# Nitrogen suppression of the maximum SiO pressure: solution key

**To be shown.** At fixed temperature and fixed nitrogen pressure, let the oxygen pressure rise so that Si₃N₄, Si₂N₂O and SiO₂ succeed one another as the stable solid. The equilibrium pressure of SiO then has its maximum at the Si₂N₂O/SiO₂ boundary, and this maximum obeys

$$p_{\max}(\mathrm{SiO})\propto p(\mathrm{N_2})^{-1/3}.$$

## Part 1. Premises and conventions

1. The temperature $T$ is uniform. The solids exchange oxygen and nitrogen with reservoirs that fix $p(\mathrm{O_2})$ and $p(\mathrm{N_2})$ independently of each other.
2. The gas is an ideal mixture. The standard pressure is $p^\circ=$ 1 bar, and the reduced pressures are
$$x=\frac{p(\mathrm{O_2})}{p^\circ},\qquad n=\frac{p(\mathrm{N_2})}{p^\circ},\qquad s=\frac{p(\mathrm{SiO})}{p^\circ}.$$
3. The condensed phases are pure and stoichiometric. Their chemical potentials are taken at their standard values, so their activities are one. Surface energies are left out.
4. The condensed phases admitted are Si, Si₃N₄, Si₂N₂O and SiO₂. The system holds enough silicon for a condensed phase to remain beside the gas.
5. Gibbs energies are counted from the elements at $T$ and $p^\circ$: condensed silicon, O₂ gas and N₂ gas have the value zero. The molar Gibbs energies of formation are $G_N$ for Si₃N₄, $G_X$ for Si₂N₂O, $G_O$ for SiO₂ and $G_S$ for gaseous SiO.

Premises 2 and 5 give the chemical potentials of the gases:

$$\mu_{\mathrm{O_2}}=RT\ln x,\qquad \mu_{\mathrm{N_2}}=RT\ln n,\qquad \mu_{\mathrm{SiO}}=G_S+RT\ln s .$$

## Part 2. SiO pressure over a given solid

Write each condensed phase with one silicon atom per formula, as $\mathrm{SiO}_y\mathrm{N}_z$, and let $g$ be its Gibbs energy of formation per mole of silicon.

| Phase | $y$ | $z$ | $g$ |
|---|---|---|---|
| Si | 0 | 0 | 0 |
| Si₃N₄ | 0 | 4/3 | $G_N/3$ |
| Si₂N₂O | 1/2 | 1 | $G_X/2$ |
| SiO₂ | 2 | 0 | $G_O$ |

The reaction that forms one mole of SiO from such a phase is

$$\mathrm{SiO}_y\mathrm{N}_z+\frac{1-y}{2}\,\mathrm{O_2}\;\rightleftharpoons\;\mathrm{SiO}+\frac z2\,\mathrm{N_2}.$$

It balances silicon, oxygen and nitrogen. For SiO₂ the coefficient of O₂ is $-1/2$, which means that oxygen is released. At equilibrium the chemical potentials on the two sides are equal:

$$g+\frac{1-y}{2}RT\ln x=G_S+RT\ln s+\frac z2RT\ln n .$$

Solving for $s$ gives

$$s=k\,x^{(1-y)/2}\,n^{-z/2},\qquad k=\exp\frac{g-G_S}{RT}.$$

With the subscripts 0, 1, 2, 3 for Si, Si₃N₄, Si₂N₂O and SiO₂, the four pressures are

$$s_0=k_0x^{1/2},\qquad s_1=k_1x^{1/2}n^{-2/3},$$
$$s_2=k_2x^{1/4}n^{-1/2},\qquad s_3=k_3x^{-1/2}.$$

At fixed $T$ each $k$ is a constant. In a plot of $\ln s$ against $\ln x$ at fixed $n$ the four relations are straight lines with slopes $1/2$, $1/2$, $1/4$ and $-1/2$.

## Part 3. Which solid is stable

A line from Part 2 describes the equilibrium system where its solid is the stable one. A criterion of stability is therefore needed.

With oxygen and nitrogen exchanged with reservoirs at fixed $T$ and fixed pressures, a fixed amount of silicon settles in the solid that minimises the Gibbs energy less the contributions of the exchanged gases. Per mole of silicon this function is

$$\omega=g-\frac y2RT\ln x-\frac z2RT\ln n .$$

The equilibrium condition of Part 2 can be rearranged to

$$RT\ln s=\omega+\frac12RT\ln x-G_S .$$

The last two terms are the same for all four phases. For two phases $i$ and $j$ at the same $x$ and $n$ it follows that

$$\omega_i-\omega_j=RT\ln\frac{s_i}{s_j}.$$

**The stable solid is thus the one with the lowest SiO pressure.** The equilibrium pressure is the lower envelope of the lines:

$$s(x)=\min(s_0,s_1,s_2,s_3).$$

Where two lines cross on the envelope, the two solids have equal $\omega$ and coexist.

## Part 4. The two boundaries

**Si₃N₄/Si₂N₂O.** Setting $s_1=s_2$ gives $x^{1/4}=(k_2/k_1)\,n^{1/6}$, hence

$$x_{12}=\left(\frac{k_2}{k_1}\right)^{4}n^{2/3},\qquad \frac{s_2}{s_1}=\left(\frac{x_{12}}{x}\right)^{1/4}.$$

The oxynitride has the lower SiO pressure of the two for $x>x_{12}$, and the nitride for $x<x_{12}$.

**Si₂N₂O/SiO₂.** Setting $s_2=s_3$ gives $x^{3/4}=(k_3/k_2)\,n^{1/2}$, hence

$$x_{23}=\left(\frac{k_3}{k_2}\right)^{4/3}n^{2/3},\qquad \frac{s_3}{s_2}=\left(\frac{x_{23}}{x}\right)^{3/4}.$$

The oxide has the lower SiO pressure of the two for $x>x_{23}$, and the oxynitride for $x<x_{23}$.

**Condition for an oxynitride field.** Where silicon is absent, Si₂N₂O is stable over an interval of $x$ if $x_{12}<x_{23}$. The ratio of the two boundaries is

$$\frac{x_{23}}{x_{12}}=\left(\frac{k_1^3k_3}{k_2^4}\right)^{4/3}=K_c^{4/3},\qquad K_c=\exp\frac{G_N+G_O-2G_X}{RT}.$$

Here $G_S$ has cancelled, since it enters $k_1^3k_3$ and $k_2^4$ with the same factor. $K_c$ is the equilibrium constant of

$$\mathrm{Si_3N_4+SiO_2\rightleftharpoons 2\,Si_2N_2O}.$$

The condition is therefore $K_c>1$, or $2G_X<G_N+G_O$. It does not contain $n$: both boundaries move as $n^{2/3}$, and their ratio stays fixed when the nitrogen pressure changes.

**Condition for the absence of silicon.** The lines $s_0$ and $s_1$ are parallel. Silicon has the higher SiO pressure at every $x$ if $k_0>k_1n^{-2/3}$, that is, if

$$n>n_{\mathrm{dec}}=\left(\frac{k_1}{k_0}\right)^{3/2}=\exp\frac{G_N}{2RT}.$$

Then $s_0>s_1$ throughout, and silicon does not reach the lower envelope.

**Sequence.** Let both conditions hold. The two ratios above give the order of the remaining lines:

- for $x<x_{12}$: $s_1<s_2<s_3$, so Si₃N₄ is stable;
- for $x_{12}<x<x_{23}$: $s_2<s_1$ and $s_2<s_3$, so Si₂N₂O is stable;
- for $x>x_{23}$: $s_3<s_2<s_1$, so SiO₂ is stable.

This is the succession named at the outset.

## Part 5. Position of the maximum

On the envelope the logarithmic slope at fixed $T$ and $n$ is

$$\frac{d\ln s}{d\ln x}=\begin{cases}+\tfrac12, & x<x_{12}\quad(\mathrm{Si_3N_4})\\[2pt]+\tfrac14, & x_{12}<x<x_{23}\quad(\mathrm{Si_2N_2O})\\[2pt]-\tfrac12, & x>x_{23}\quad(\mathrm{SiO_2}).\end{cases}$$

The envelope is continuous, because the lines meet at the boundaries. It rises strictly up to $x_{23}$ and falls strictly beyond it. Its single maximum therefore lies at $x=x_{23}$, the Si₂N₂O/SiO₂ boundary.

At the Si₃N₄/Si₂N₂O boundary the slope drops from $1/2$ to $1/4$ but keeps its sign. That point is a kink on the rising side. The maximum itself is a corner, with slope $1/4$ on its left and $-1/2$ on its right, so it is found from the change of sign and not from a vanishing derivative.

The signs follow from the oxygen balance. Si₃N₄ and Si₂N₂O hold less than one oxygen atom per silicon atom and take up oxygen to form SiO. SiO₂ holds more than one and releases oxygen.

## Part 6. Height of the maximum

Insert $x_{23}$ into the oxide line:

$$s_{\max}=k_3x_{23}^{-1/2}=k_3\left(\frac{k_3}{k_2}\right)^{-2/3}n^{-1/3}.$$

Collecting the powers of $k_3$ gives

$$\boxed{\,s_{\max}=k_2^{2/3}\,k_3^{1/3}\,n^{-1/3}\,}$$

At fixed temperature $k_2$ and $k_3$ are constants, which proves $p_{\max}(\mathrm{SiO})\propto p(\mathrm{N_2})^{-1/3}$.

**Check from the other side.** The oxynitride line at the same point gives

$$k_2x_{23}^{1/4}n^{-1/2}=k_2\left(\frac{k_3}{k_2}\right)^{1/3}n^{1/6-1/2}=k_2^{2/3}k_3^{1/3}n^{-1/3},$$

in agreement.

**Check by a single reaction.** At the maximum both solids are present, and oxygen can be eliminated between their reactions:

$$\mathrm{Si_2N_2O+SiO_2\rightleftharpoons 3\,SiO+N_2}.$$

Its law of mass action, with unit activities of the solids, reads

$$s_{\max}^3\,n=K_r,\qquad K_r=\exp\left(-\frac{3G_S-G_X-G_O}{RT}\right).$$

From the definitions of $k_2$ and $k_3$,

$$k_2^2k_3=\exp\frac{(G_X-2G_S)+(G_O-G_S)}{RT}=K_r,$$

so the cube of the boxed result is the law of mass action. The exponent $-1/3$ is minus the ratio of one N₂ to three SiO, both on the product side.

## Part 7. How nitrogen lowers the maximum

Over SiO₂ at a fixed oxygen pressure, $s_3=k_3x^{-1/2}$ does not contain $n$. The maximum falls because its position moves. More nitrogen extends the oxynitride field to higher oxygen pressure, $x_{23}\propto n^{2/3}$, and the oxide line is lower there:

$$s_{\max}\propto x_{23}^{-1/2}\propto\left(n^{2/3}\right)^{-1/2}=n^{-1/3}.$$

An eightfold nitrogen pressure thus moves the maximum to a fourfold oxygen pressure and halves its height.

The SiO pressure at the lower boundary follows from $s_1$ at $x_{12}$:

$$s_{12}=k_1x_{12}^{1/2}n^{-2/3}=\frac{k_2^2}{k_1}\,n^{-1/3},\qquad \frac{s_{\max}}{s_{12}}=\left(\frac{x_{23}}{x_{12}}\right)^{1/4}=K_c^{1/3}.$$

Both corners of the envelope sink with the same power of $n$. Their ratio exceeds one because $K_c>1$, which confirms the choice of the upper boundary.

For a given nitrogen pressure, $s_{\max}$ is an upper bound on the equilibrium SiO pressure at any oxygen pressure. Indeed $s\le\min(s_2,s_3)\le s_{\max}$, since $s_2$ rises and $s_3$ falls with $x$ and the two cross at the height $s_{\max}$. The bound rests on the premises of Part 1; the two conditions $K_c>1$ and $n>n_{\mathrm{dec}}$ ensure that it is reached.

## Part 8. Numerical illustration

A model oxynitride ceramic is held at 1750 K under a nitrogen partial pressure of 5 bar. The Gibbs energies of formation at this temperature are assumed, round parameters of the model:

| Species | Symbol | Assumed value in kJ/mol |
|---|---|---|
| Si₃N₄ | $G_N$ | −170 |
| Si₂N₂O | $G_X$ | −400 |
| SiO₂ | $G_O$ | −600 |
| SiO gas | $G_S$ | −240 |

The results below are those of the model.

**Conditions.** The constant of oxynitride formation is $K_c=$ 7.86, which is larger than one. Silicon is absent above a nitrogen pressure of 0.00290 bar, and the applied pressure lies above this value. Both conditions of Part 4 are met.

**Maximum.** The reaction Si₂N₂O + SiO₂ ⇌ 3 SiO + N₂ has the standard Gibbs energy

$3G_S-G_X-G_O=$ 280 kJ/mol,

and therefore $K_r=$ 4.39 × 10⁻⁹. With $n=$ 5, the relation $s_{\max}=(K_r/n)^{1/3}$ gives $s_{\max}=$ 9.58 × 10⁻⁴.

**Both boundaries.** The formulas of Parts 4, 6 and 7 give:

| Boundary | $p(\mathrm{O_2})$ in bar | $p(\mathrm{SiO})$ in Pa |
|---|---|---|
| Si₃N₄/Si₂N₂O | 2.26 × 10⁻¹⁷ | 48.2 |
| Si₂N₂O/SiO₂ | 3.53 × 10⁻¹⁶ | 95.8 |

The SiO pressure at the upper boundary is 1.99 times that at the lower one.

**Suppression.** At a nitrogen pressure of 1 bar the same model has its maximum at 164 Pa. Raising the nitrogen pressure to 5 bar multiplies the maximum by $n^{-1/3}=$ 0.585.

The maximum slides down the common SiO₂ line as the nitrogen pressure rises from 1 bar through 5 bar to 40 bar. The curves give the equilibrium SiO pressure of the model against the oxygen pressure at 1750 K. The weaker kink on the rising side of each curve is the Si₃N₄/Si₂N₂O boundary.

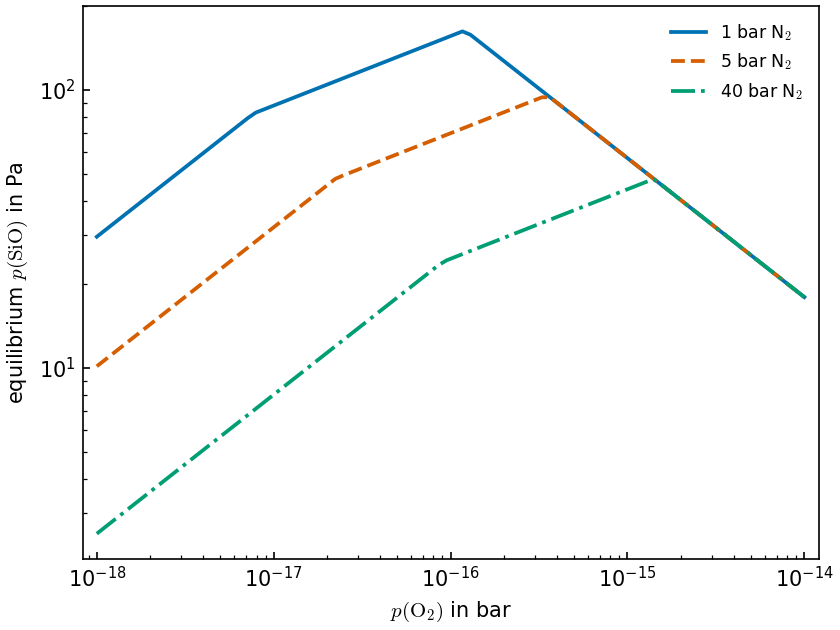

**Answer:** the maximum equilibrium SiO pressure of the model ceramic at 1750 K under 5 bar N₂ is 95.8 Pa, at the Si₂N₂O/SiO₂ boundary.